\section{Data and unknowns}

A ferromagnet drives a spin-polarised current through a tunnel barrier into a semiconductor, and the problem is to infer from resistance readings how much of the polarisation arrives. The model system is a set of five CoFe/MgO/n-Si pillars that differ in MgO thickness. Each pillar has a uniform cross-section, and its CoFe and Si parts are much longer than their spin diffusion lengths. The flow is therefore taken as one-dimensional and both parts as semi-infinite.

Every junction resistance below is a resistance--area product, with the ohmic resistance of the two bulk parts subtracted. Each junction is read in two states. In the first, spin accumulates freely in the silicon and the resistance is $R$. In the second, a transverse magnetic field dephases the spins in the silicon and the resistance is $R_0$. We take as premises that the field removes the accumulation in the silicon completely and that it changes nothing else, the magnetisation included. The spin signal is $S=R-R_0$.

The following readings were made for this exercise and are rounded as data are.

\begin{center}
\begin{tabular}{ccc}
\hline
Junction & $R_0$ ($\Omega\,\mu\mathrm{m}^2$) & $S$ ($\Omega\,\mu\mathrm{m}^2$) \\
\hline
1 & $15$ & $4.6$ \\
2 & $41$ & $7.7$ \\
3 & $110$ & $11.4$ \\
4 & $330$ & $12.9$ \\
5 & $980$ & $14.3$ \\
\hline
\end{tabular}
\end{center}

The relative standard uncertainties are $\epsilon_R=2\,\%$ for each $R_0$ and $\epsilon_S=3\,\%$ for each $S$. A further made-up reading gives the silicon resistivity, $\rho_N=0.0040\ \Omega\,\mathrm{cm}$, with $\epsilon_\rho=3\,\%$. These errors are taken as independent and Gaussian.

The unknowns are the spin asymmetry $\gamma$ of the barrier, the spin diffusion length $L_N$ of the silicon, and the injection efficiency $P$ of each junction, each with its uncertainty.

\section{The two-current model}

Let $z$ run normal to the junction, with the ferromagnet F at $z<0$, the nonmagnetic silicon N at $z>0$, and the barrier treated as a plane at $z=0$. Current flows in two channels, labelled $+$ for the majority spin of F and $-$ for the minority spin. Each channel has a current density $j_\pm$, positive from F to N, and a potential $V_\pm$, which is its electrochemical potential divided by the signed charge of the electron. The current is small enough for linear response, so $dV_\pm/dz=-\rho_\pm j_\pm$.

The channel resistivities are $\rho_\pm=2\rho_F^*(1\mp\beta)$ in F and $\rho_\pm=2\rho_N$ in N, with $|\beta|<1$. The two channels in parallel give F the bulk resistivity $(1-\beta^2)\rho_F^*$. The barrier, which includes any depletion layer in the silicon, conserves spin and has channel resistances $2r_b(1\mp\gamma)$, with $|\gamma|<1$. The MgO thickness sets $r_b$, and $\gamma$ is taken to be the same for all five junctions.

Define the charge current $j=j_++j_-$, the spin current $j_s=j_+-j_-$, the mean potential $V=(V_++V_-)/2$ and the spin accumulation $u=(V_+-V_-)/2$. Half the sum and half the difference of the channel equations in F are
\begin{equation}
-\frac{dV}{dz}=\rho_F^*\,(j-\beta j_s),\qquad
-\frac{du}{dz}=\rho_F^*\,(j_s-\beta j).
\label{eq:bulk}
\end{equation}
Charge conservation makes $j$ constant. Spin flips drain the spin current at a rate proportional to $u$, and the coefficient defines the spin diffusion length $L_F$:
\begin{equation}
\frac{dj_s}{dz}=-\frac{u}{\rho_F^*L_F^2},
\qquad\text{so that}\qquad
\frac{d^2u}{dz^2}=\frac{u}{L_F^2}.
\label{eq:relax}
\end{equation}
The same equations hold in N with $\beta=0$ and with $\rho_N$ and $L_N$ in place of $\rho_F^*$ and $L_F$. At the barrier $j_s$ is continuous, and the potentials drop by
\begin{equation}
V(0^-)-V(0^+)=r_b\,(j-\gamma j_s),\qquad
u(0^-)-u(0^+)=r_b\,(j_s-\gamma j).
\label{eq:barrier}
\end{equation}

\section{Injection efficiency and spin signal}

The injection efficiency is the current polarisation at the barrier, $P=j_s(0)/j$. The solutions of Eq.~\eqref{eq:relax} that stay finite far from the junction are $u=u_Fe^{z/L_F}$ in F and $u=u_Ne^{-z/L_N}$ in N. Inserting them in the second of Eqs.~\eqref{eq:bulk} at $z=0$ gives
\begin{equation}
u_F=r_F(\beta-P)\,j,\qquad u_N=r_NPj,
\label{eq:amplitudes}
\end{equation}
where $r_F=\rho_F^*L_F$ and $r_N=\rho_NL_N$ are the spin resistances of the two materials. The second of Eqs.~\eqref{eq:barrier} now reads $r_F(\beta-P)-r_NP=r_b(P-\gamma)$, whose solution is
\begin{equation}
P=\frac{\beta r_F+\gamma r_b}{r_F+r_b+r_N}.
\label{eq:P}
\end{equation}
Thus $P$ is the average of three polarisations, $\beta$ for the ferromagnet, $\gamma$ for the barrier and zero for the silicon, weighted by $r_F$, $r_b$ and $r_N$. When $r_N$ dominates the sum, $P$ is pulled towards zero. This is the conductivity mismatch.

To connect $P$ with the readings, we need the voltage. In F the spin current is $j_s=\beta j-u/r_F$, so the first of Eqs.~\eqref{eq:bulk} becomes $-dV/dz=(1-\beta^2)\rho_F^*j+\beta u/L_F$. The first term is the bulk ohmic drop, and the second integrates over F to $\beta u_F$. In N the drop is purely ohmic. Adding $\beta u_F$ to the barrier drop and dividing by $j$ gives
\begin{equation}
R=r_b(1-\gamma P)+\beta r_F(\beta-P)
=r_b+\beta^2r_F-\frac{(\beta r_F+\gamma r_b)^2}{r_F+r_b+r_N}.
\label{eq:R}
\end{equation}

In the dephased state $u_N=0$ whatever the spin current, which by Eq.~\eqref{eq:amplitudes} is the limit $r_N\to0$. The two measured quantities are therefore
\begin{equation}
R_0=(1-\gamma^2)\,r_b+\frac{r_Fr_b(\beta-\gamma)^2}{r_F+r_b},\qquad
S=\frac{(\beta r_F+\gamma r_b)^2\,r_N}{(r_F+r_b)(r_F+r_b+r_N)}.
\label{eq:forward}
\end{equation}
Both are unchanged when $\beta$ and $\gamma$ change sign together. The readings thus leave the sign of the polarisation open, and we choose $\gamma>0$.

\section{Inversion}

We invert Eqs.~\eqref{eq:forward} in the limit $r_F\to0$ and bound the omitted terms in the last section. In this limit $R_0=(1-\gamma^2)r_b$ and $S=\gamma^2r_br_N/(r_b+r_N)$. Eliminating $r_b$ leaves a straight line in the variables $x=1/R_0$ and $y=1/S$:
\begin{equation}
y=a+mx,\qquad a=\frac{1}{\gamma^2r_N},\qquad m=\frac{1-\gamma^2}{\gamma^2}.
\label{eq:line}
\end{equation}
The slope gives the barrier asymmetry, and the intercept then gives the silicon parameters:
\begin{equation}
\gamma=\frac{1}{\sqrt{1+m}},\qquad r_N=\frac{1+m}{a},\qquad L_N=\frac{r_N}{\rho_N}.
\label{eq:inverse}
\end{equation}

Each point has errors in both coordinates. To first order they displace point $i$ vertically from the line by $\delta e_i=\delta y_i-m\,\delta x_i$. A quantity and its reciprocal have the same relative uncertainty to this order, so the variance of $\delta e_i$ is
\begin{equation}
s_i^2=(\epsilon_Sy_i)^2+(m\,\epsilon_Rx_i)^2.
\label{eq:variance}
\end{equation}
We evaluate $s_i$ with the slope through the two end points, $m_0=(y_1-y_5)/(x_1-x_5)=2.25$, and hold the weights $w_i=1/s_i^2$ fixed from here on.

Write $W=\sum_iw_i$, $\bar x=\sum_iw_ix_i/W$ and $\bar y=\sum_iw_iy_i/W$. Setting the derivatives of $\chi^2=\sum_iw_i(y_i-a-mx_i)^2$ with respect to $a$ and $m$ to zero gives
\begin{equation}
m=\frac{1}{Q}\sum_iw_i(x_i-\bar x)\,y_i,\qquad
a=\bar y-m\bar x,\qquad
Q=\sum_iw_i(x_i-\bar x)^2.
\label{eq:fit}
\end{equation}
The data yield $m=2.30$ and $a=0.0688\ (\Omega\,\mu\mathrm{m}^2)^{-1}$, with $Q=98.9$. The minimum is $\chi^2=3.4$. Five points and two parameters leave three degrees of freedom, for which $\chi^2$ has mean 3 and standard deviation $\sqrt6$. The minimum lies within one standard deviation of that mean, so the readings are consistent with a common $\gamma$.

\section{How random errors carry through}

Linearise Eqs.~\eqref{eq:fit} about points that lie on the line. The displacements $\delta e_i$ then change the parameters by
\begin{equation}
\delta m=\frac{1}{Q}\sum_iw_i(x_i-\bar x)\,\delta e_i,\qquad
\delta a=d-\bar x\,\delta m,\qquad
d=\frac{1}{W}\sum_iw_i\,\delta e_i.
\label{eq:response}
\end{equation}
The $\delta e_i$ are independent and have variances $1/w_i$, so $\delta m$ has variance $1/Q$ and $d$ has variance $1/W$. Their covariance is proportional to $\sum_iw_i(x_i-\bar x)$, which vanishes by the definition of $\bar x$.

A function $f(a,m)$ with partial derivatives $f_a$ and $f_m$ changes by $\delta f=f_a\,d+(f_m-\bar xf_a)\,\delta m$. The two terms are uncorrelated, so their variances add:
\begin{equation}
\sigma_f^2=\frac{f_a^2}{W}+\frac{(f_m-\bar xf_a)^2}{Q}.
\label{eq:propagate}
\end{equation}

The logarithms of Eqs.~\eqref{eq:inverse} give
\begin{equation}
\frac{\delta\gamma}{\gamma}=-\frac{\gamma^2}{2}\,\delta m,\qquad
\frac{\delta r_N}{r_N}=\gamma^2\,\delta m-\frac{\delta a}{a},
\label{eq:differentials}
\end{equation}
and Eq.~\eqref{eq:propagate} turns these into
\begin{equation}
\frac{\sigma_\gamma}{\gamma}=\frac{\gamma^2}{2\sqrt Q},\qquad
\left(\frac{\sigma_{r_N}}{r_N}\right)^2=\frac{1}{a^2W}+\frac{(\gamma^2+\bar x/a)^2}{Q}.
\label{eq:sigmas}
\end{equation}
The resistivity is an independent reading, so $(\sigma_{L_N}/L_N)^2=(\sigma_{r_N}/r_N)^2+\epsilon_\rho^2$. The inferred parameters of the model are
\begin{equation}
\begin{aligned}
\gamma&=0.551\pm0.008,\\
r_N&=(47.9\pm2.2)\ \Omega\,\mu\mathrm{m}^2,\\
L_N&=(1.20\pm0.07)\ \mu\mathrm{m}.
\end{aligned}
\label{eq:results}
\end{equation}

The errors of $\gamma$ and $r_N$ share the term $\delta m$, with opposite signs. Their correlation coefficient is
\begin{equation}
C=-\frac{\gamma^2+\bar x/a}{\sqrt Q\;(\sigma_{r_N}/r_N)}=-0.92.
\label{eq:correlation}
\end{equation}
The product $\gamma^2r_N=1/a$ is consequently better determined than either factor. Its relative uncertainty is $2.1\,\%$, against $3.1\,\%$ for $\gamma^2$ and $4.6\,\%$ for $r_N$.

Separating the two factors requires a spread in $1/R_0$, because $Q$ measures that spread. For $r_b\gg r_N$ the signal saturates at $\gamma^2r_N$ and no longer distinguishes them. With junctions 4 and 5 alone, the uncertainty of the slope would be $\sqrt{s_4^2+s_5^2}/(x_4-x_5)=1.6$, compared with $0.10$ for the full set. A test series meant to find $\gamma$ and $L_N$ separately should therefore include junctions whose signal lies well below saturation.

\section{Errors common to all junctions}

An error shared by all readings is not contained in Eq.~\eqref{eq:variance}, and we treat three kinds separately.

\emph{Area.} Let the bulk resistance be subtracted correctly, in ohms, before the multiplication by the area. If every junction area is then overestimated by the same factor, $R_0$ and $S$ both grow by that factor. The slope and $\gamma$ are unchanged, while $r_N$ and $L_N$ grow by the same factor.

\emph{Gain.} If every $S$ is too large by a small fraction $g$, then $\delta a/a=\delta m/m=-g$. Since $\gamma^2m=1-\gamma^2$, Eqs.~\eqref{eq:differentials} give
\begin{equation}
\frac{\delta\gamma}{\gamma}=\frac{1-\gamma^2}{2}\,g=0.35\,g,\qquad
\frac{\delta r_N}{r_N}=\gamma^2g=0.30\,g.
\label{eq:gain}
\end{equation}
Area and gain errors both map a straight line onto a straight line, so the quality of the fit cannot reveal them.

\emph{Offset.} If the subtraction of the bulk resistance leaves a remainder $\Delta R$ in every $R_0$, the difference $S$ is unaffected, but $\delta x_i=-x_i^2\Delta R$. Equations~\eqref{eq:response} then apply with $\delta e_i=mx_i^2\Delta R$. An assumed remainder of $1\ \Omega\,\mu\mathrm{m}^2$ equals the resistance of $25$ nm of the silicon. To first order it changes $\gamma$ by $-2.0\,\%$ and $r_N$ by $4.8\,\%$ of their values. The shift in $\gamma$ exceeds its random uncertainty of $1.5\,\%$, so the bulk resistance must be known to better than this remainder for Eq.~\eqref{eq:results} to describe the total error.

\section{Efficiency of the junctions and of a direct contact}

For $r_F\to0$, Eq.~\eqref{eq:P} can be written in terms of the measured resistance:
\begin{equation}
P=\gamma\,\frac{R_0}{R_0+R_c}=\frac{\gamma a}{a+mx},\qquad
R_c=(1-\gamma^2)\,r_N=\frac{m}{a}.
\label{eq:Pfit}
\end{equation}
The uncertainty of $P$ at a specified $R_0$ follows from Eq.~\eqref{eq:propagate} with $f=\ln P$, for which
\begin{equation}
f_a=\frac{mx}{a(a+mx)},\qquad f_m=-\frac{\gamma^2}{2}-\frac{x}{a+mx}.
\label{eq:Pderivatives}
\end{equation}
At the five tabulated resistances the fitted model gives the following values.

\begin{center}
\begin{tabular}{ccc}
\hline
$R_0$ ($\Omega\,\mu\mathrm{m}^2$) & Fitted $S$ ($\Omega\,\mu\mathrm{m}^2$) & $P$ \\
\hline
$15$ & $4.5$ & $0.171\pm0.009$ \\
$41$ & $8.0$ & $0.304\pm0.012$ \\
$110$ & $11.2$ & $0.423\pm0.012$ \\
$330$ & $13.2$ & $0.500\pm0.010$ \\
$980$ & $14.1$ & $0.533\pm0.009$ \\
\hline
\end{tabular}
\end{center}

The efficiency reaches half of $\gamma$ at $R_0=R_c$. Equation~\eqref{eq:propagate} with $f=\ln(m/a)$ gives $R_c=(33.4\pm1.9)\ \Omega\,\mu\mathrm{m}^2$. Reaching nine tenths of $\gamma$ takes $R_0=9R_c=(300\pm17)\ \Omega\,\mu\mathrm{m}^2$, and any further resistance can add at most the remaining tenth.

The plot below shows the five readings of $S$ against $R_0$, with the fitted curve for $\gamma=0.551$ and $r_N=47.9\ \Omega\,\mu\mathrm{m}^2$. By Eq.~\eqref{eq:Pfit} the fitted signal is $S=\gamma r_NP$, so the curve also traces the efficiency, and at $R_c$ it reaches half of its saturation value $\gamma^2r_N=14.5\ \Omega\,\mu\mathrm{m}^2$. Junctions 1 and 2 lie on either side of $R_c$, where the mismatch strongly reduces $P$, while junctions 4 and 5 are close to saturation.

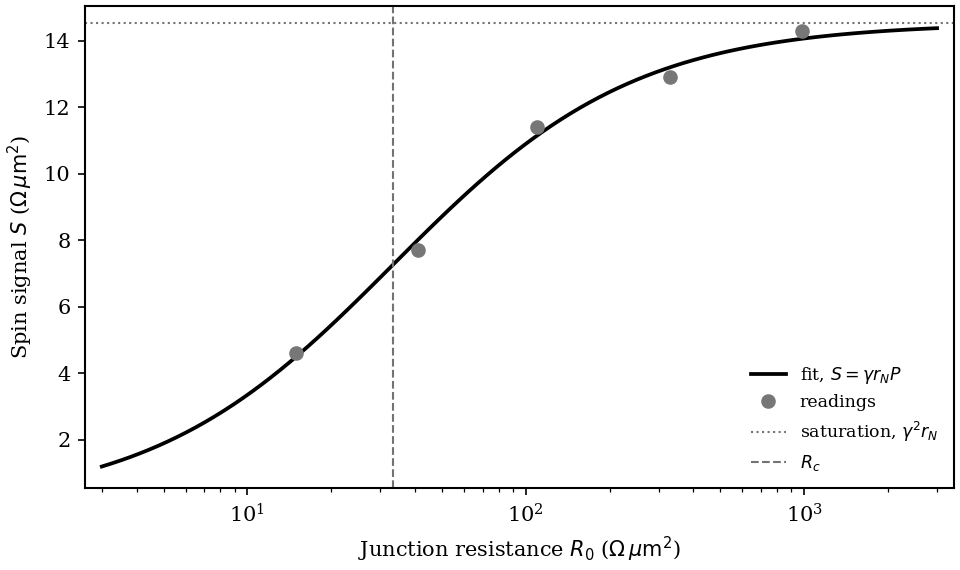

To check the limit $r_F\to0$, give the model ferromagnet the assumed values $\rho_F^*=200\ \Omega\,\mathrm{nm}$ and $L_F=5$ nm, so that $r_F=0.0010\ \Omega\,\mu\mathrm{m}^2$. To first order in $r_F$, Eqs.~\eqref{eq:forward} change the signal by
\begin{equation}
\frac{\Delta S}{S}=\left(\frac{2\beta}{\gamma}-1\right)\frac{r_F}{r_b}-\frac{r_F}{r_b+r_N}.
\label{eq:correction}
\end{equation}
For $|\beta|<1$ its magnitude is below $2(1+1/\gamma)\,r_F/r_b$, and the relative change of $R_0$ is below $4r_F/R_0$. Both bounds are largest for junction 1, where they are $0.026\,\%$ and $0.027\,\%$. Each is less than a fiftieth of the corresponding reading error. For this ferromagnet the limit is justified, and for the same reason the readings do not determine $\beta$.

A direct contact is the case $r_b=0$, with neither oxide nor depletion resistance. Equation~\eqref{eq:P} then gives
\begin{equation}
P_{\mathrm{direct}}=\frac{\beta r_F}{r_F+r_N}\simeq\beta\,\frac{r_F}{r_N}\qquad(r_F\ll r_N).
\label{eq:direct}
\end{equation}
With an assumed $\beta=0.4$ and the inferred $r_N$, the model has $P_{\mathrm{direct}}=8.3 \times 10^{-6}$. The barrier of junction 1, the least resistive of the five, raises the efficiency above this value by a factor of $2.0 \times 10^{4}$.